Excess noise factor of an electron-multiplying register

1. Premises and definitions

An electron-multiplying register is modelled here as a chain of S ≥ 1 stages through which a packet of electrons is moved, one stage at a time. In each stage impact ionisation can add electrons to the packet. Let N₀ be the number of electrons that enter the register and Nₖ the number that leave stage k. Expectation and variance are written E[·] and Var(·), with the abbreviations μₖ = E[Nₖ] and Vₖ = Var(Nₖ). The values at k = S are called N_out, μ_out and V_out.

The model rests on five premises.

(a) An electron that enters a stage leaves it either alone, with probability 1 − p, or together with one new electron, with probability p. Here 0 < p < 1.

(b) A new electron does not multiply in the stage that creates it. From the next stage on it behaves like any other electron. The holes are removed without causing ionisation.

(c) The probability p is the same for every electron and every stage, whatever the size of the packet. All ionisation trials are independent of one another and of N₀.

(d) No electron is lost or left behind, and none joins the packet by any other process.

(e) The input N₀ has a mean μ₀ > 0 and a finite variance V₀.

The single-electron gain g is the random value of N_out when N₀ = 1. Its mean, G = E[g], is the mean gain. The excess noise factor is defined by

F² = E[g²]/G² = 1 + Var(g)/G².   (1)

In this convention F² refers to variances and its square root F to standard deviations. A gain that does not fluctuate has F² = 1.

Two theorems of probability are used. For random variables Y and Z, where Y has finite variance, the laws of total expectation and total variance state that

E[Y] = E[E[Y | Z]],   (2)

Var(Y) = E[Var(Y | Z)] + Var(E[Y | Z]).   (3)

By premises (a), (b) and (d) a stage can at most double the packet, so Nₖ ≤ 2ᵏN₀. With premise (e), every Nₖ therefore has finite variance and both laws apply.

2. A single stage

Let X be the number of electrons that leave a stage for one electron entering it. By premise (a), X is 1 with probability 1 − p and 2 with probability p. Its mean, denoted m, and its second moment are

m = E[X] = (1 − p) + 2p = 1 + p,

E[X²] = (1 − p) + 4p = 1 + 3p.

Its variance is

Var(X) = 1 + 3p − (1 + p)² = p(1 − p).   (4)

Now let n electrons enter stage k. By premises (b) to (d), the number that leave is the sum of n independent copies of X; in other words, the number of new electrons is binomial with n trials and probability p. Means add, and for independent terms variances add too. Hence

E[Nₖ | Nₖ₋₁] = m Nₖ₋₁,

Var(Nₖ | Nₖ₋₁) = p(1 − p) Nₖ₋₁.   (5)

3. The chain of stages

Apply equation (2) with Y = Nₖ and Z = Nₖ₋₁. The first of equations (5) gives μₖ = m μₖ₋₁, and repeating this step k times gives

μₖ = mᵏ μ₀.   (6)

Setting k = S and N₀ = 1 yields the mean gain,

G = (1 + p)^S.   (7)

For any input allowed by premise (e), it follows that μ_out = Gμ₀.

Next apply equation (3) to the same pair of variables. Its first term is the mean of p(1 − p)Nₖ₋₁, which is p(1 − p)μₖ₋₁. Its second term is the variance of mNₖ₋₁, which is m²Vₖ₋₁. Thus

Vₖ = m² Vₖ₋₁ + p(1 − p) μₖ₋₁.   (8)

The fluctuation already present in the packet is amplified along with the signal, and the trials in stage k add a new variance proportional to the mean number of electrons that take part in them.

To solve this recursion, divide it by μₖ² = m²μₖ₋₁². The factor m² cancels in the first term on the right, and equation (6) turns the second term into p(1 − p)/(m^(k+1) μ₀). The relative variance therefore obeys

Vₖ/μₖ² = Vₖ₋₁/μₖ₋₁² + Δₖ/μ₀,   with Δₖ = p(1 − p)/m^(k+1).   (9)

Add these equations for k = 1, …, S. The relative variances of the intermediate stages appear once on each side and cancel, which leaves

V_out/μ_out² = V₀/μ₀² + (Δ₁ + … + Δ_S)/μ₀.   (10)

The Δₖ form a geometric series with first term p(1 − p)/m² and ratio 1/m. Since 1 − 1/m = p/m and m^S = G, their sum is

Δ₁ + … + Δ_S = [p(1 − p)/m²] (1 − 1/G)/(1 − 1/m)
             = [(1 − p)/(1 + p)] (1 − 1/G).   (11)

For a single input electron, μ₀ = 1 and V₀ = 0, and the left side of equation (10) is Var(g)/G². Equations (10) and (11) then give

Var(g) = (1 − p) G (G − 1)/(1 + p).   (12)

Inserting this into definition (1) gives the result:

F² = 1 + (1 − p)(G − 1)/((1 + p)G),   with G = (1 + p)^S.   (13)

Under premises (a) to (e), equation (13) holds for every number of stages S ≥ 1 and every p between 0 and 1.

The derivation also assigns the noise to the stages. Because F² − 1 = Δ₁ + … + Δ_S, stage k contributes Δₖ, and each contribution is smaller than the preceding one by the factor 1/m. The same geometric sum, stopped after j terms, shows that the first j stages supply the fraction

wⱼ = (1 − m^(−j))/(1 − 1/G)   (14)

of F² − 1.

4. Output variance and signal-to-noise ratio

For a general input, replace the sum in equation (10) by F² − 1 and multiply by μ_out² = G²μ₀²:

V_out = G² V₀ + (F² − 1) G² μ₀.   (15)

The first term is the amplified variance of the input, and the second is the variance created by multiplication. If the input has a Poisson distribution, then V₀ = μ₀ and the two terms combine to

V_out = F² G² V₀.   (16)

For Poisson input, F² is thus the ratio of the output variance to the variance G²V₀ that a non-fluctuating gain G would produce.

Define the signal-to-noise ratio, SNR, as the mean of the output divided by its standard deviation. Equation (16) gives SNR² = μ₀/F². Suppose that the number of photons in an exposure is Poisson distributed with mean Φ, and that each photon independently delivers one electron to the register with probability η. By the thinning theorem for Poisson variables, N₀ is then Poisson distributed with mean ηΦ, so that SNR² = (η/F²)Φ. In a measurement of the output charge, multiplication noise has the same effect on the SNR as a reduction of the quantum efficiency from η to η/F².

Add the further premise that the output amplifier contributes a read noise of zero mean and standard deviation σ, expressed in electrons and independent of N_out. The variance of the reading is then F²G²μ₀ + σ² for Poisson input, and its mean is still Gμ₀. Dividing the mean and the standard deviation by G gives

SNR = μ₀/√(F²μ₀ + σ²/G²).   (17)

The same amplifier without the register gives SNR = μ₀/√(μ₀ + σ²). Comparing the two denominators shows that the register raises the SNR when (F² − 1)μ₀ < σ²(1 − 1/G²). Insert equation (13) and cancel the common factor 1 − 1/G. The condition becomes

μ₀ < μ_c,   with μ_c = σ² [(1 + p)/(1 − p)] (1 + 1/G).   (18)

5. Bounds and limits

Since 1 + (1 − p)/(1 + p) = 2/(1 + p), equation (13) can be rearranged as

2 − F² = 2p/(1 + p) + (1 − p)/((1 + p)G).   (19)

Both terms on the right are positive, and so is the second term of equation (13). Therefore 1 < F² < 2.

For F² to tend to 2, both terms in equation (19) have to vanish. The first vanishes when p → 0, and the second then vanishes when G → ∞. These two conditions are necessary and sufficient. Moreover, ln G = S ln(1 + p), and the concavity of the logarithm gives p ln 2 ≤ ln(1 + p) ≤ p in the allowed range of p. The condition G → ∞ is therefore equivalent to Sp → ∞, and

F² → 2   for p → 0 with Sp → ∞.   (20)

This is the limit of many stages, small p and large gain. In it the equivalent quantum efficiency η/F² tends to η/2.

A large number of stages is not sufficient by itself. If p is held fixed while S grows, G increases without bound and F² rises towards a smaller limit:

F² → 2/(1 + p)   for S → ∞ at fixed p.   (21)

If instead G is held fixed, then p = G^(1/S) − 1, which lies in the allowed range for S > log₂G. Writing (1 − p)/(1 + p) = 2G^(−1/S) − 1 in equation (13) gives

F² = 1 + (2G^(−1/S) − 1)(1 − 1/G).   (22)

The right side increases with S. Of two registers with equal mean gain, the one with fewer stages and larger p therefore has the smaller excess noise factor. As the number of stages grows,

F² → 2 − 1/G   for S → ∞ at fixed G.   (23)

The distribution of the gain in this last limit accounts for the value 2. Let Pₙ be the probability that a packet grown from one electron contains n electrons. For fixed n, a stage adds no electron with probability 1 − np + O(p²), one electron with probability np + O(p²), and more than one with probability O(p²). With t = kp as a continuous stage variable, the limit p → 0 gives

dPₙ/dt = −nPₙ + (n − 1)Pₙ₋₁,

with P₁ = 1 and all other Pₙ = 0 at t = 0. Substitution confirms the solution Pₙ = e^(−t)(1 − e^(−t))^(n−1). At the end of the register t = Sp = S(G^(1/S) − 1), which tends to ln G. Hence

Pₙ = (1/G)(1 − 1/G)^(n−1),   n = 1, 2, …   (24)

This geometric distribution has mean G and second moment 2G² − G, in agreement with equation (23). The probability that g exceeds an integer n is (1 − 1/G)ⁿ, which tends to e^(−x) when G → ∞ with n/G → x. The scaled gain g/G thus becomes exponentially distributed with mean 1, and the second moment of that distribution is 2.

6. Numerical illustration

Take a hypothetical register with S = 10 stages and an assumed probability p = 0.5. By equation (4), one stage has the mean multiplication m = 1.50 and the variance p(1 − p) = 0.250. Equations (6), (9) and (13) give the following values along the chain, where the last column is the excess noise factor of the first k stages taken together.

k     mean gain mᵏ     contribution Δₖ     F² after k stages
1     1.500            0.111               1.111
2     2.250            0.0741              1.185
3     3.375            0.0494              1.235
5     7.594            0.0219              1.289
10    57.67            0.00289             1.328

The complete register has the mean gain G = 57.67. By equation (12) the single-electron gain has the standard deviation 33.0 electrons, and equation (13) gives

F² = 1.328,   F = 1.152.

According to equation (14), the first stage supplies 33.9% of F² − 1 and the first three stages supply 71.6%.

In equation (19), the finite value of p accounts for 0.667 of the distance from 2 and the finite gain for 0.00578. The register is therefore within 1% of its fixed-p limit, 2/(1 + p) = 1.333, and adding stages at this p cannot bring F² to 2. If the same gain were spread over more and more stages, F² would instead approach 2 − 1/G = 1.983.

Adding stages at fixed p and adding them at fixed G are compared in the plot of F² against S, which shows equation (13) for the assumed p = 0.5 and equation (22) for G = 57.67. The curves cross at the model register, S = 10. Beyond this point F² at fixed p hardly changes and stays below 1.333, whereas at fixed G, where p falls as stages are added, it keeps rising towards 1.983.

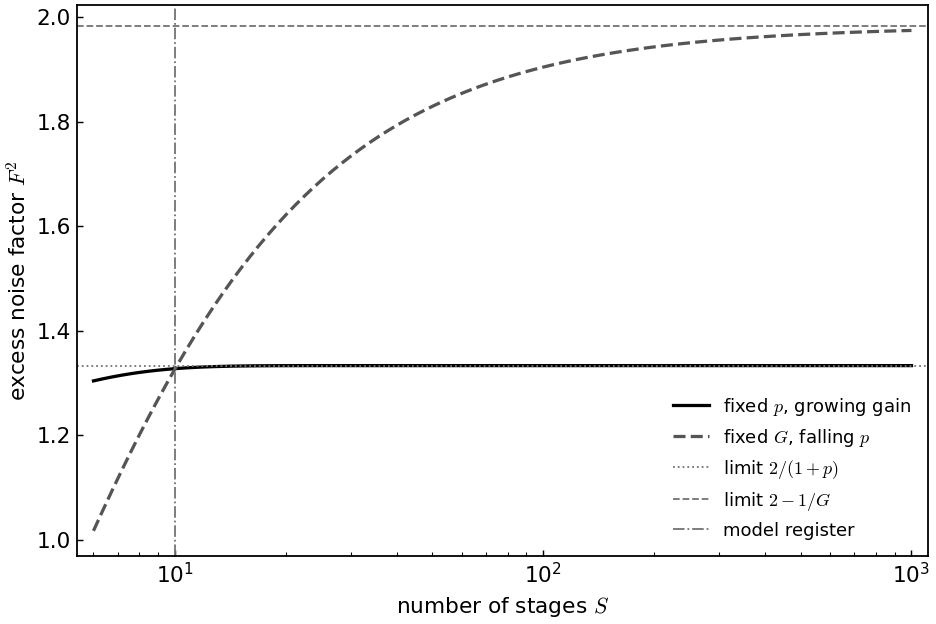

Finally, let the input be Poisson distributed with a mean of μ₀ = 20 electrons, and assume a read noise of σ = 10 electrons. The input itself has SNR = √μ₀ = 4.47. Read without the register, it gives SNR = 1.83. With the register, the read noise referred to the input falls to σ/G = 0.173 electrons, and equation (17) gives SNR = 3.88. By equation (18), this model register improves the signal-to-noise ratio for mean inputs below μ_c = 305 electrons.